Dear colleague,

Roughness that is copied from one interface of a Si/SiGe superlattice to the next gathers the diffuse X-ray intensity into sheets in reciprocal space. I derive here their position, height and width, so that you can read from them the direction of the copying and the depth over which it persists.

1. Premises and conventions

The z axis is the normal of the mean interfaces and points away from the substrate, and R = (x, y) lies in their plane. The wafer is miscut by an angle α: the crystal axis [001] is tilted from z by α towards +x. The wave vectors have length 2π/λ. The scattering vector q = k_out − k_in has the in-plane part Q = (q_x, q_y) and the normal part q_z > 0. I make four assumptions.

(P1) The scattering is kinematic: a plane wave is scattered once, without refraction or absorption. The differential cross section is r_e² P |M|², where r_e is the classical electron radius, P the polarisation factor, and M(q) = ∫ ρ(r) exp(−i q·r) d³r the transform of the electron density.

(P2) The density is that of a continuum, uniform within each layer, with a sharp step at each interface. Interface j, numbered upwards, lies at z = z_j + u_j(R). Its step Δρ_j is the density below it minus the density above it. I write z_jk = z_j − z_k.

(P3) The displacements u_j are jointly Gaussian, have zero mean and a common variance σ², and are statistically homogeneous in the plane. Their covariances

c_jk(R) = ⟨u_j(R′ + R) u_k(R′)⟩

are absolutely integrable over R.

(P4) The illuminated area A is large in every direction compared with the range of all the c_jk. Edge terms are dropped, and the intensity you record is identified with the ensemble average ⟨…⟩.

2. The diffuse intensity

By (P2) the density is a constant plus the sum of the terms Δρ_j Θ(z_j + u_j(R) − z), where Θ is the unit step. The constant contributes nothing at q_z > 0. For a step at height h, I insert a factor exp(εz), integrate exp(−i q_z z) from −∞ to h, and let ε fall to zero, which gives (i/q_z) exp(−i q_z h). Hence

M = (i/q_z) Σ_j Δρ_j exp(−i q_z z_j) ∫ d²R exp(−i Q·R) exp(−i q_z u_j(R)).   (1)

A Gaussian variable X of zero mean obeys ⟨exp(−iX)⟩ = exp(−⟨X²⟩/2). The mean of the last factor in (1) is therefore exp(−q_z²σ²/2), independent of R, so ⟨M⟩ is concentrated at Q = 0. This is the specular reflection. What remains is the diffuse intensity, which I define per unit area as

S(q) = (⟨|M|²⟩ − |⟨M⟩|²)/A.

In ⟨|M|²⟩ the pair j, k brings the variable X = q_z [u_j(R′ + R) − u_k(R′)]. It is Gaussian by (P3), with ⟨X²⟩ = 2q_z² [σ² − c_jk(R)], so its phase factor averages to W exp(q_z² c_jk(R)), where

W = exp(−q_z²σ²).

The same pair contributes W to |⟨M⟩|². Neither average depends on R′, and by (P4) the integral over R′ gives the area A. Subtracting, we have

S = (W/q_z²) Σ_jk Δρ_j Δρ_k exp(−i q_z z_jk) ∫ d²R exp(−i Q·R) [exp(q_z² c_jk(R)) − 1].   (2)

The Cauchy–Schwarz inequality gives |c_jk| ≤ σ², so the exponent in the bracket is at most q_z²σ² in magnitude. For small roughness, q_z²σ² ≪ 1, I expand the bracket and keep its first term. The factor q_z² cancels, leaving

S₁ = W Σ_jk Δρ_j Δρ_k exp(−i q_z z_jk) C_jk(Q),   (3)

where C_jk(Q) = ∫ c_jk(R) exp(−i Q·R) d²R. Each pair of interfaces thus interferes with the phase of its mean separation and with the weight of its cross spectrum. The higher terms of the expansion are given in (9) below.

3. Inclined replication

I now specify how the roughness is handed on. Each interface inherits a weakened, laterally shifted copy of the one beneath it and acquires some fresh roughness:

u_j(R) = γ_j u_(j−1)(R − t d_j) + √(1 − γ_j²) v_j(R).   (4)

Here d_j = z_j − z_(j−1) is the layer thickness, γ_j = exp(−d_j/ξ) defines the vertical correlation length ξ, and t = (tan χ, 0). A bump is therefore copied along a line tilted from z by the angle χ towards +x. The v_j are independent, homogeneous Gaussian fields of zero mean with a common covariance c(R), which is even in R and has c(0) = σ². The lowest interface is u_1 = v_1. I take ξ and χ to be the same for both materials and for all lateral wavelengths. The miscut fixes the plane of the tilt, while χ is a parameter of its own; copying along [001] is the case χ = α.

If u_(j−1) has the covariance c, then (4) gives u_j the covariance γ_j² c + (1 − γ_j²) c = c. By induction all interfaces have the covariance c, and the variance is common to them as (P3) requires.

For j > k, apply (4) repeatedly down to interface k. The factors γ multiply to exp(−z_jk/ξ), the shifts add to t z_jk, and the fresh fields collected on the way are independent of u_k. For j < k, use c_jk(R) = c_kj(−R) and the evenness of c. Both cases give

c_jk(R) = exp(−|z_jk|/ξ) c(R − t z_jk).   (5)

Substituting R − t z_jk as the variable of the Fourier integral turns the shift into a phase:

C_jk(Q) = C(Q) exp(−|z_jk|/ξ) exp(−i q_x z_jk tan χ),   (6)

where C(Q) is the transform of c.

The superlattice has N periods of thickness D and a total thickness L = ND. Its SiGe layers extend from z = lD to z = lD + w, with l = 0, …, N − 1 and 0 < w < D. Silicon fills the rest of space, so the model has 2N interfaces and no free surface. With Δρ = ρ_SiGe − ρ_Si the steps are Δρ_j = s_j Δρ, where s_j = −1 at the bottom of a SiGe layer and s_j = +1 at its top. Putting (6) into (3) and joining the two phases, I obtain

S₁ = W Δρ² C(Q) F(p; ξ),   (7)

F(p; ξ) = Σ_jk s_j s_k exp(−|z_jk|/ξ − i p z_jk),   p = q_z + q_x tan χ.   (8)

The lateral statistics are contained in C, the stacking in F, and the inclination in the single variable p.

The same step works for every term in the expansion of (2). The power ν of (5) has the same lateral shift and the decay length ξ/ν. If C_ν is the transform of c^ν, then

S = W Δρ² Σ_ν [q_z^(2ν−2)/ν!] C_ν(Q) F(p; ξ/ν),   ν = 1, 2, 3, …   (9)

Integration term by term is allowed because |c|^ν ≤ σ^(2ν−2) |c| and c is integrable. Every order therefore contains the same function F of the same variable p, with the correlation length divided by the order.

4. The sum over interfaces

Define

κ = 1/ξ + ip,   a = exp(−κw),   b = exp(−κ(D − w)),   ζ = ab = exp(−κD).

A term of (8) with z_jk > 0 is s_j s_k exp(−κ z_jk), and exchanging j and k gives its complex conjugate. Within one period the two diagonal terms give 2 and the two cross terms give −2 Re a.

Now take two periods that lie n ≥ 1 apart; there are N − n such pairs. They offer the separation nD twice, with s_j s_k = +1, and the separations nD + w and nD − w once each, with s_j s_k = −1. Together these give Bζⁿ, where

B = 2 − a − 1/a = −(1 − a)²/a.

Consequently

F = 2N (1 − Re a) + 2 Re(BT),   T = Σ_n (N − n) ζⁿ,   n = 1, …, N − 1.   (10)

Subtracting ζT from T leaves (1 − ζ)T = Nζ − (ζ + ζ² + … + ζ^N), and summing this geometric series gives

T = Nζ/(1 − ζ) − ζ(1 − ζ^N)/(1 − ζ)².

Since Bζ = −(1 − a)² b, the terms proportional to N combine through

(1 − a) − (1 − a)² b/(1 − ab) = (1 − a)(1 − b)/(1 − ab),

and we arrive at

F = 2 Re[ N (1 − a)(1 − b)/(1 − ζ) + (1 − a)² b (1 − ζ^N)/(1 − ζ)² ].   (11)

This holds for any N, any w between 0 and D, and any finite positive ξ.

A sum rule follows directly from (8). When F is averaged over an ever longer interval of p, the terms with j ≠ k oscillate and average to zero, while the 2N diagonal terms remain. The mean of F is thus 2N whatever the value of ξ: replication redistributes F along p without changing its mean.

5. Three regimes

Uncorrelated interfaces. As ξ → 0 both a and b vanish, and (11) becomes F = 2N. Then

S₁ = 2N W Δρ² C(Q).

The intensities of the interfaces add. The result is proportional to N, varies smoothly with q_z through W, and does not contain χ.

Full replication. As ξ → ∞ the double sum (8) becomes the squared modulus of Σ_j s_j exp(−i p z_j). This sum is the product of exp(−ipw) − 1 and the geometric series of the terms exp(−i p lD), so

F = 4 sin²(pw/2) · sin²(NpD/2)/sin²(pD/2).   (12)

The last factor, the Laue function, has principal maxima of height N² at

p = G_m = 2πm/D,   m an integer.

These are the resonant sheets. On sheet m the value of F is N² B_m, with

B_m = 4 sin²(πmw/D).

Where mw/D is an integer, B_m vanishes: the two interfaces of each SiGe layer cancel, and that sheet is missing.

The first zeros of the Laue function lie at p − G_m = ±2π/(ND). Written as a double sum, the function consists of N unit terms and of oscillating terms that integrate to zero over one period 2π/D. Its area per period is therefore 2πN/D, and its integral breadth, the area divided by the height, is 2π/(ND). For large N the profile near a maximum is N² (sin X/X)² with X = (p − G_m)L/2. It falls to half at X = 1.392, so the full width at half maximum is 0.886 times 2π/(ND).

Partial replication. Put δ = p − G_m and introduce the complex variable

η = L (1/ξ + iδ),

so that κ = iG_m + η/L and ζ = exp(−η/N). Let N grow at fixed η, D and w. Then B tends to B_m, and the first term of (10), being of order N, drops out of F/N². The ratio T/N² is a Riemann sum in τ = n/N and tends to

∫₀¹ (1 − τ) exp(−ητ) dτ = (η − 1 + exp(−η))/η².

For a sheet with B_m ≠ 0, and for N ≫ 1, D ≪ ξ and |δ|D ≪ 1, the profile is therefore

F ≈ 2N² B_m Re[ 1/η − (1 − exp(−η))/η² ].   (13)

For ξ → ∞ the variable η is imaginary, and (13) returns N² B_m (sin X/X)².

For a stack much thicker than ξ, compare the two terms in the bracket. The first has the real part (L/ξ)/|η|². The second is at most 2/|η|² in magnitude, because Re η > 0 makes |exp(−η)| smaller than 1. Their ratio is thus at most 2ξ/L at every δ. For D ≪ ξ ≪ L the first term dominates and gives

F ≈ (2N B_m ξ/D) / (1 + δ²ξ²).   (14)

The sheet is a Lorentzian in q_z with the half width at half maximum 1/ξ. Its height is proportional to N, and is the fraction 2ξ/L of the fully replicated height. Its area, π/ξ times the height, is 2πN B_m/D, which equals B_m times the area of the Laue function. The loss of vertical correlation thus lowers and broadens a sheet at constant area. At δ = 0, equation (13) shows that a finite stack has the height of (14) multiplied by 1 − (ξ/L)(1 − exp(−L/ξ)).

6. Where you will find the sheets

The condition p = G_m reads

q_z = 2πm/D − q_x tan χ.   (15)

This is a plane whose normal is (sin χ, 0, cos χ), the direction of replication. The sheets are tilted by χ against the mean interfaces and by χ − α against the (001) lattice planes. They meet the specular rod Q = 0 at q_z = 2πm/D. These are the positions of the specular satellites, since the mean of (1) contains the sum that led to (12), with q_z in place of p.

At fixed Q, the profile of S₁/W along q_z is that of F, displaced by −q_x tan χ. Its shape and width do not depend on χ. If you locate the same sheet at +q_x and at −q_x, the two positions give

tan χ = [q_z(−q_x) − q_z(+q_x)]/(2q_x).   (16)

Turning the wafer by half a turn about z interchanges the two positions and reverses the slope you see. A scan with Q along y has q_x = 0 and shows no slope.

To obtain the lateral spectrum, scan along the plane (15). There F is constant, so S₁/W is proportional to C(Q). A scan along q_x at the fixed value q_z = G_m leaves the tilted sheet and records the product C(Q) F(G_m + q_x tan χ; ξ) instead.

For the diffractometer settings, let the beam travel towards +x in the xz plane. Write the glancing angles of incidence and exit, measured from the mean interfaces, as θ + ω and θ − ω. The difference of the two wave vectors is then

q_x = (4π/λ) sin θ sin ω,   q_z = (4π/λ) sin θ cos ω.

A point can be reached in reflection when both angles are positive, that is, when |ω| < θ.

7. A numerical illustration

Take a model Si/SiGe superlattice with N = 50, D = 10 nm and w = 5 nm, on a wafer miscut by α = 2°, and use the wavelength λ = 0.154 nm. I assume a vertical correlation length ξ = 100 nm, a replication angle χ = 40° and a roughness σ = 0.2 nm. For the lateral covariance I assume

c(R) = σ² exp(−x²/Λ_x² − y²/Λ_y²),

with Λ_x = 100 nm. All the numbers below are results of this model. I set q_y = 0 and quote F and ratios of intensities, from which Δρ and Λ_y cancel.

Because w = D/2, we have a = b, and (11) reduces to

F = 2 Re[ N (1 − a)/(1 + a) + a (1 − a^(2N))/(1 + a)² ].   (17)

The even orders have B_m = 0. I choose m = 3, for which B_3 = 4 and G_3 = 1.885 nm⁻¹. At p = G_3 the phase changes by 3π from one interface to the next, which compensates the alternation of s_j. All terms of (8) are then positive, so F has its maximum there.

Equation (17) gives the height F = 3206. Uncorrelated interfaces would give 100, and full replication 10000. With L/ξ = 5.0, the finite-stack profile (13) gives 3205, while the Lorentzian (14) gives 4000.

Solving (17) for half the height gives a half width of 0.0127 nm⁻¹, against 1/ξ = 0.0100 nm⁻¹. If you took the reciprocal of this half width for the correlation length, you would find 78.7 nm in place of 100 nm. The finite thickness broadens the sheet, and the Lorentzian reading underestimates ξ.

At q_x = +0.02 nm⁻¹ the sheet lies at q_z = 1.868 nm⁻¹, and at q_x = −0.02 nm⁻¹ it lies at 1.902 nm⁻¹. Both points can be reached in reflection; the first needs an incidence angle of 1.93° and an exit angle of 0.699°. The two positions differ by 0.0336 nm⁻¹, which exceeds the full width of 0.0254 nm⁻¹. Copying along [001] would separate them by 0.00140 nm⁻¹, less than a tenth of that width.

The inclined sheet gives two distinct peaks, one on each side of G_3 = 1.885 nm⁻¹, when F from (17) is plotted against q_z at q_x = ±0.02 nm⁻¹ for N = 50, ξ = 100 nm and χ = 40°. The peaks have the same height and width, because the tilt only displaces the profile. The Lorentzian (14), drawn for +q_x, is too high and too narrow for this stack, in which L/ξ is only 5.0.

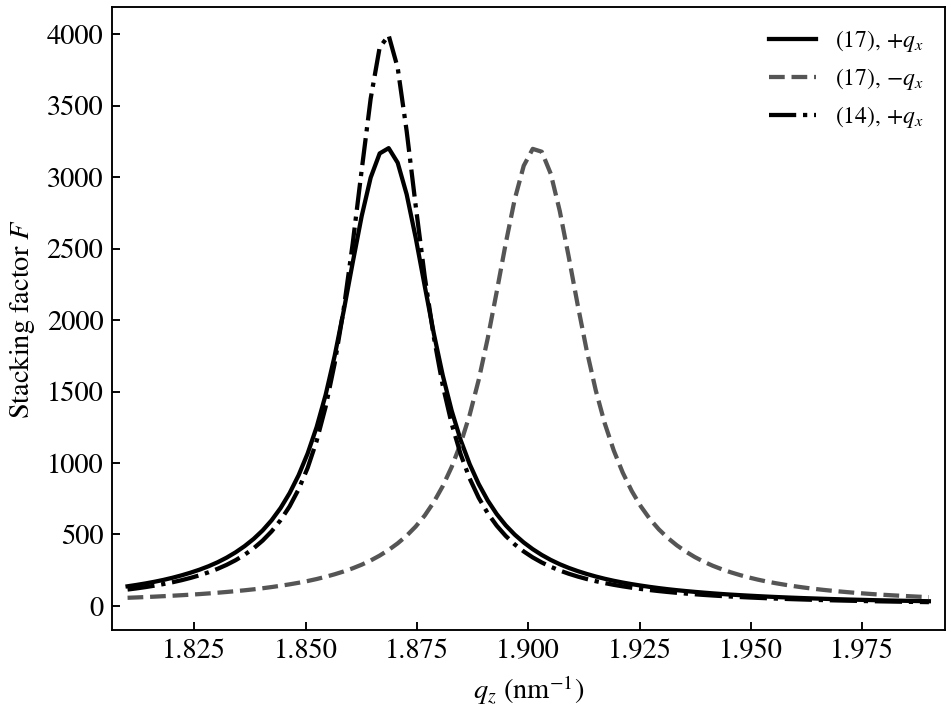

For the assumed covariance the Gaussian integrals give

C_ν(Q) = (π Λ_x Λ_y σ^(2ν)/ν) exp[−(q_x²Λ_x² + q_y²Λ_y²)/(4ν)].

By (9), the term of order ν then stands to the first in the ratio

S_ν/S₁ = [(q_zσ)^(2ν−2)/(ν·ν!)] exp[(1 − 1/ν) q_x²Λ_x²/4] F(p; ξ/ν)/F(p; ξ).   (18)

On the sheet at q_x = +0.02 nm⁻¹, where q_z²σ² = 0.140, the second order adds 3.2 % to S₁ and the third adds 0.082 %.

Finally, a scan of S₁/W along the sheet follows C(Q) and has the half width 2√(ln 2)/Λ_x = 0.0167 nm⁻¹ in q_x. The scan at fixed q_z = G_3 follows the product of C and (17), and has the smaller half width 0.0108 nm⁻¹. Read as the width of C, this would give you a lateral correlation length of 154 nm, whereas the scan along the inclined sheet returns the model's 100 nm.